# Composition bias from same-species detector pile-up

## Model and result

An atom probe pulses a tip cut from a nickel silicide contact. The model has two ion species, Ni and Si, with these conventions.

- A species is one peak in the mass-to-charge spectrum. Each element gives one peak, and each ion carries one atom.
- $N_i$ is the number of ions of species $i$ in one pulse that would each register if they arrived alone. Its mean is $m_i$, the same for every pulse.
- All ions of one species in one pulse merge into a single count. Ions of different species are counted separately. There is no background.
- $c_i$ is the expected number of recorded counts of species $i$ per pulse.
- $x_i=m_i/\sum_j m_j$ is the atomic fraction among the arriving ions. It equals the fraction among the evaporated atoms if every atom has the same chance of becoming such an arrival.

The claim is

$$c_i=1-e^{-m_i},\qquad m_i=-\ln(1-c_i),\qquad x_i=\frac{\ln(1-c_i)}{\sum_j\ln(1-c_j)} .$$

The uncorrected fraction is $y_i=c_i/\sum_j c_j$.

## Route 1: sum over the number of arrivals

**Premise.** $N_i$ is Poisson distributed:

$$\Pr(N_i=n)=e^{-m_i}\frac{m_i^n}{n!},\qquad n=0,1,2,\dots$$

**Step 1: what the detector records.** Merging turns $N_i=n$ into 0 counts for $n=0$ and into 1 count for every $n\ge1$. The expected record is therefore

$$c_i=\sum_{n=1}^{\infty}1\cdot e^{-m_i}\frac{m_i^n}{n!}=e^{-m_i}\left(e^{m_i}-1\right)=1-e^{-m_i}.$$

**Step 2: check by the losses.** A pulse with $n\ge1$ arrivals loses $n-1$ of them. The mean loss is

$$\sum_{n=1}^{\infty}(n-1)e^{-m_i}\frac{m_i^n}{n!}=m_i-\left(1-e^{-m_i}\right)=m_i-c_i ,$$

so recorded and lost ions add up to the arrivals.

**Step 3: inversion.** The derivative $dc_i/dm_i=e^{-m_i}$ is positive, and $c_i$ runs from 0 towards 1 as $m_i$ runs from 0 to infinity. Each $c_i$ in $[0,1)$ thus belongs to one $m_i$:

$$e^{-m_i}=1-c_i\quad\Rightarrow\quad m_i=-\ln(1-c_i)=c_i+\tfrac12c_i^2+\dots$$

**Step 4: composition.** Each ion carries one atom, so the mean numbers of atoms per pulse stand in the ratio of the $m_i$. Dividing by their sum gives

$$x_i=\frac{m_i}{\sum_j m_j}=\frac{\ln(1-c_i)}{\sum_j\ln(1-c_j)} .$$

## Route 2: follow the first ion through the pulse

This route starts from the composition and a rate in time. It does not use the Poisson formula.

**Premise.** Let $t$ be the time of evaporation within a pulse, $0\le t\le T$. Whatever has left before $t$, an ion that can register leaves in $[t,t+dt]$ with probability $r(t)\,dt$. Two or more leave with probability $o(dt)$. Each such ion is of species $i$ with probability $x_i$, independently of the past, and $\sum_i x_i=1$.

**Step 1: survival equation.** Let $S_i(t)$ be the probability that no ion of species $i$ has left by time $t$. To remain in that state, the pulse must pass the next interval without an ion of species $i$:

$$S_i(t+dt)=S_i(t)\left[1-x_i r(t)\,dt\right]+o(dt).$$

Hence

$$\frac{dS_i}{dt}=-x_i r(t)S_i,\qquad S_i(0)=1.$$

With $M(t)=\int_0^t r(t')\,dt'$ the solution is $S_i(t)=e^{-x_iM(t)}$.

**Step 2: assign the count to the first ion.** A pulse yields one count of species $i$ if at least one such ion leaves. Assign that count to the first of them. The first leaves in $[t,t+dt]$ with probability $x_i r(t)S_i(t)\,dt$, so

$$c_i=\int_0^T x_i r(t)S_i(t)\,dt=-\int_0^T\frac{dS_i}{dt}\,dt=1-S_i(T)=1-e^{-x_iM},$$

where $M=M(T)$. The shape of $r(t)$ has dropped out and its integral remains.

**Step 3: eliminate the total rate.** Taking the logarithm gives $-\ln(1-c_i)=x_iM$. Summing over species and using $\sum_i x_i=1$ gives

$$M=-\sum_j\ln(1-c_j),\qquad x_i=\frac{-\ln(1-c_i)}{M}=\frac{\ln(1-c_i)}{\sum_j\ln(1-c_j)} .$$

**Step 4: identify the mean.** The expected number of ions of species $i$ per pulse is $\int_0^T x_i r(t)\,dt=x_iM$. This is $m_i$, so $m_i=-\ln(1-c_i)$, as in Route 1.

## What each route assumes

**Route 1** assumes a Poisson law for the number of ions of each species in a pulse. It says nothing about the time course within the pulse. The formula for $c_i$ uses the law of one species at a time, so independence between species is not needed for it.

**Route 2** assumes that departures have no memory and that each ion's species is drawn independently of the past. It needs no count distribution as input. If the species probability changes during the pulse, $x_iM$ is replaced by $\int_0^T x_i(t)r(t)\,dt$. This is still $m_i$, and the result stands with $x_i=m_i/M$.

**Both routes** assume complete merging within a peak, no merging between peaks, and equal means in all pulses. Three consequences follow.

*Incomplete merging.* If some same-species hits are resolved, the recorded mean exceeds $1-e^{-m_i}$. As long as it stays below 1, the logarithm returns more than $m_i$: the formula overcorrects.

*Several peaks per element.* If an element has isotope peaks $k$, merging acts within each peak. The correction is applied peak by peak, and the element's mean is $-\sum_k\ln(1-c_k)$. Pooling the counts first gives too large a value. For two peaks,

$$(1-c_1)(1-c_2)=1-c_1-c_2+c_1c_2>1-(c_1+c_2),$$

so $-\ln(1-c_1-c_2)$ exceeds $m_1+m_2$.

*Unequal pulses.* Let half of the pulses have mean $2m$ and the other half mean 0. The overall mean is $m$, but

$$c=\tfrac12\left(1-e^{-2m}\right)=m-m^2+\dots$$

and the formula returns

$$-\ln(1-c)=-\ln\frac{1+e^{-2m}}{2}=m-\ln\cosh m=m-\tfrac12m^2+\dots$$

To leading order the correction then removes half of the shortfall.

## Sign and size of the bias

Write $c_i=m_i\,g(m_i)$ with $g(m)=(1-e^{-m})/m$. Then

$$g'(m)=\frac{(1+m)e^{-m}-1}{m^2}<0\quad\text{for }m>0,$$

because $e^m>1+m$. The species with the larger mean keeps the smaller share of its ions. For two species,

$$\frac{y_A}{y_B}=\frac{x_A}{x_B}\,\frac{g(m_A)}{g(m_B)},$$

so the majority element reads low. At $x_A=x_B$ the two factors cancel and the bias is zero at any rate.

The plot below shows the bias $y_A-x_A$ of two single-peak species against composition, with the total mean $M=m_A+m_B$ held at 0.5, 1 and 2 ions per pulse. Element A reads high when it is the minority and low when it is the majority, and between the zeros at the pure elements and at equal fractions the bias grows with $M$.

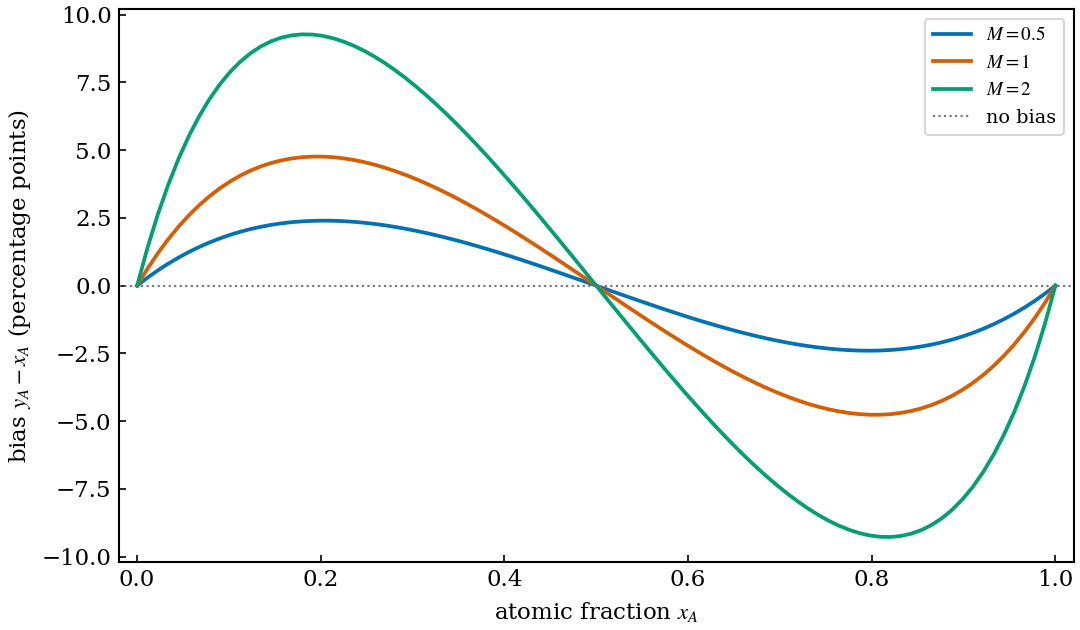

For low rates, put $m_i=x_iM$ and expand in $M$:

$$y_A-x_A=\frac{x_Bc_A-x_Ac_B}{c_A+c_B}=-\frac M2\,x_Ax_B(x_A-x_B)+O(M^2).$$

## Nickel and silicon at low detection rate

Take made-up readings from 10⁷ pulses, with $c_i$ estimated by recorded counts divided by pulses.

| Quantity | Ni | Si |
|---|---|---|
| recorded counts | 392100 | 198000 |
| $c_i$ | 0.03921 | 0.01980 |
| $m_i=-\ln(1-c_i)$ | 0.04000 | 0.02000 |
| uncorrected fraction (at.%) | 66.45 | 33.55 |
| corrected fraction (at.%) | 66.67 | 33.33 |

The uncorrected nickel fraction differs from the corrected one by -0.221 percentage points. The low-rate formula gives -0.222.

**Counting error.** Let the $K$ pulses be independent, and let the two species be independent within a pulse. The recorded number of species $i$ is then binomial, and the estimate of $c_i$ has variance $c_i(1-c_i)/K$. Since $dm_i/dc_i=1/(1-c_i)$, the variance of $m_i$ is, to leading order in $1/K$,

$$v_i=\frac{c_i}{K(1-c_i)} .$$

From $dx_A=(x_B\,dm_A-x_A\,dm_B)/M$ it follows that

$$\sigma^2=\frac{x_B^2v_A+x_A^2v_B}{M^2}.$$

The readings give $\sigma=$ 0.061 percentage points. The pile-up bias is more than three times as large.

**When the correction matters.** At low rate $v_i\approx x_iM/K$, so $\sigma^2\approx x_Ax_B/(KM)$. The bias exceeds $\sigma$ when the number of arriving ions satisfies

$$KM>\frac{4}{M^2x_Ax_B(x_A-x_B)^2} .$$

For the corrected composition and rate above, this threshold is 4.5 × 10⁴ ions, and the data set holds 6.0 × 10⁵. At fixed composition, halving $M$ halves the leading bias and raises the threshold fourfold.